Spherical pendulum in combined fields: what the cycle average leaves out

1. Model and conventions

- Rigid linear polar molecule, rotational constant B, dipole moment μ, polarizability anisotropy Δα = α∥ − α⊥, taken as frequency-independent.
- Static field F_s and linearly polarized laser field F_L cos ωt, both along z. The induced energy is that of the laser field alone.
- J² is in units of ħ². θ is the angle between μ and z, x = cos θ, m = |M|. Angle-independent energies from α⊥ are dropped.

The Hamiltonian is

H(t) = B J² − μF_s x − λx cos ωt − ½Δα F_L² x² cos² ωt, with λ = μF_L.

Write cos² ωt = ½(1 + cos 2ωt) and define

η = μF_s/B, ζ = Δα F_L²/(4B), κ = Bζ.

Then H(t) = H₀ + V(t), where

H₀/B = J² − ηx − ζx²,
V(t) = −λx cos ωt − κx² cos 2ωt.

The assumption examined here: V(t) has zero mean over a cycle, so it is dropped.

2. The result with the assumption

Put b = √ζ and u = √(sin θ) ψ(θ). For fixed M,

H₀/B → −d²/dθ² + (m² − ¼)/sin²θ − ¼ − η cos θ − b² cos²θ.

Take W = b sin θ − (m + ½) cot θ and A = d/dθ + W. Then

W² − W′ = b² − b² cos²θ − 2(m+1)b cos θ + (m² − ¼)/sin²θ − (m + ½)².

For η = 2(m+1)b this gives

H₀/B = A†A + m(m+1) − ζ.

A†A ≥ 0, and Au = 0 has the regular solution u = (sin θ)^(m+½) exp(b cos θ). So the lowest state of given M is

ψ = sin^m θ exp(√ζ cos θ) exp(iMφ), E/B = m(m+1) − ζ.

The factorization uses H₀ alone. The cycle average therefore enters before any supersymmetry, at the step H(t) → H₀.

3. Dropping the assumption

Remove V(t) by a phase. Set ψ = e^(−iS) χ with ħ ∂S/∂t = V:

S = −(λ/ħω) x sin ωt − (κ/2ħω) x² sin 2ωt.

S commutes with every function of θ, so J² is the one term that changes. J² is second order in derivatives, so the commutator series stops:

e^(iS) J² e^(−iS) = J² + i[S, J²] + |∇S|²,
|∇S|² = (1 − x²)(∂S/∂x)².

This step is exact. Now average over one cycle:

- i[S, J²] is linear in S and averages to zero.
- |∇S|² does not: its mean is (1 − x²)(p + qx²), with p = λ²/(2ħ²ω²) and q = κ²/(2ħ²ω²).

What still oscillates has zero mean and amplitude of order 1/ω. It enters the quasi-energy at second order, with denominators of order ħω, hence at order 1/ω³ or beyond. Premises: λ, κ, B and η are held fixed as ω grows, and resonances with high rotor levels are excluded.

Through order 1/ω²:

H_eff/B = J² − ηx − ζx² + (1 − x²)(p + qx²).

E now means the quasi-energy on the branch that tends to the averaged level as ω → ∞.

4. Shift at unchanged fields

First-order perturbation theory in p and q:

ΔE/B = p⟨1 − x²⟩ + q⟨x²(1 − x²)⟩.

The weight is (1 − x²)^m e^(2bx) on −1 ≤ x ≤ 1. Its integral is proportional to I_(m+½)(2b)/(2b)^(m+½), with I a modified Bessel function. The logarithmic derivative with respect to 2b gives

⟨x⟩ = I_(m+3/2)(2b)/I_(m+½)(2b).

Integrating the derivative of (1 − x²)^(m+1) e^(2bx) over the interval gives zero, so

U ≡ ⟨1 − x²⟩ = (m+1)⟨x⟩/b.

The same step with extra factors x and x² gives

⟨x²(1 − x²)⟩ = U − (m+2)[2(m+1) − (2m+3)U]/(2b²).

Both means are positive, since their integrands are. The level moves up.

5. Retuning restores the closed form

The p term has the shape of the laser term:

p(1 − x²) = p − px².

So it replaces ζ by ζ + p and adds the constant p. With q set to zero, choose

η = 2(m+1)√(ζ + p).

Then

χ = sin^m θ exp(√(ζ+p) cos θ) exp(iMφ),
E/B = m(m+1) − (ζ + p) + p = m(m+1) − ζ.

The energy formula is unchanged; the exponent and the static field change. The static field must rise by the factor √(1 + p/ζ), where

p/ζ = 2Bμ²/(Δα ħ²ω²).

The laser intensity cancels, and so does m. One relative correction serves every M.

The q term is not of this shape. Its weight relative to p is q/p = (κ/λ)² = (Δα F_L/4μ)².

6. Size for a model molecule

Model polar diatomic in collinear fields. Assumed parameters: B/hc = 0.1 cm⁻¹, μ = 8 D, Δα/(4πε₀) = 4 Å³. Given laser: intensity ½cε₀F_L² = 10¹⁰ W/cm², wavelength 10000 nm.

- ζ = 4.22, ħω = 124 meV, λ = 45.7 meV.
- p = 0.0680, q = 8.91 × 10⁻⁸, q/p = 1.31 × 10⁻⁶.

Shifts at the static field set by the averaged condition:

- m = 0: F_s = 3060 V/cm, E/B = −4.22, ΔE/B = 0.0251, ΔE/hc = 0.00251 cm⁻¹.
- m = 1: F_s = 6120 V/cm, E/B = −2.22, ΔE/B = 0.0391, ΔE/hc = 0.00391 cm⁻¹.
- m = 2: F_s = 9180 V/cm, E/B = 1.78, ΔE/B = 0.0473, ΔE/hc = 0.00473 cm⁻¹.

Among these three states the shift grows with m: a larger m puts more weight near θ = 90°, where sin²θ is largest.

Retuning: raise F_s by 0.802 percent for each m. 

Wavelength: ΔE scales as 1/ω². At 1000 nm, with all other parameters kept, the m = 0 shift is ΔE/B = 2.51 × 10⁻⁴.

7. Check against the periodic problem

Keep V(t) = −λx cos ωt in full and expand the M = 0 state in Fourier components n = −3 … 3 and rotor levels J = 0 … 9. The quasi-energies are the eigenvalues of the resulting matrix, with nħω on its diagonal blocks and −λx/2 between neighbouring n.

Assumed test values: b = 1, ħω/B = 200, λ/ħω = 0.4, with η = 2b.

- Shift from the matrix: ΔE/B = 0.04287.
- Shift from pU: ΔE/B = 0.04299.

The matrix shift is compared with pU, and with the zero shift of the cycle average, as λ/ħω varies at fixed b = 1, ħω/B = 200 and η = 2b. Matrix and pU nearly coincide at small λ/ħω and rise together away from zero. Towards the right-hand end, first order somewhat overestimates the shift.

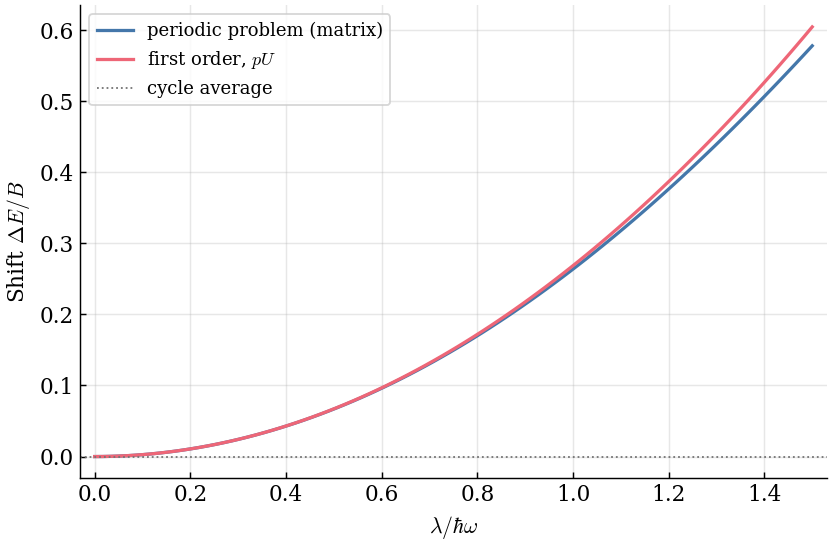

The dropped term has zero mean, yet it shifts the level: the phase it writes on the state has a gradient, and the mean square of that gradient is kinetic energy.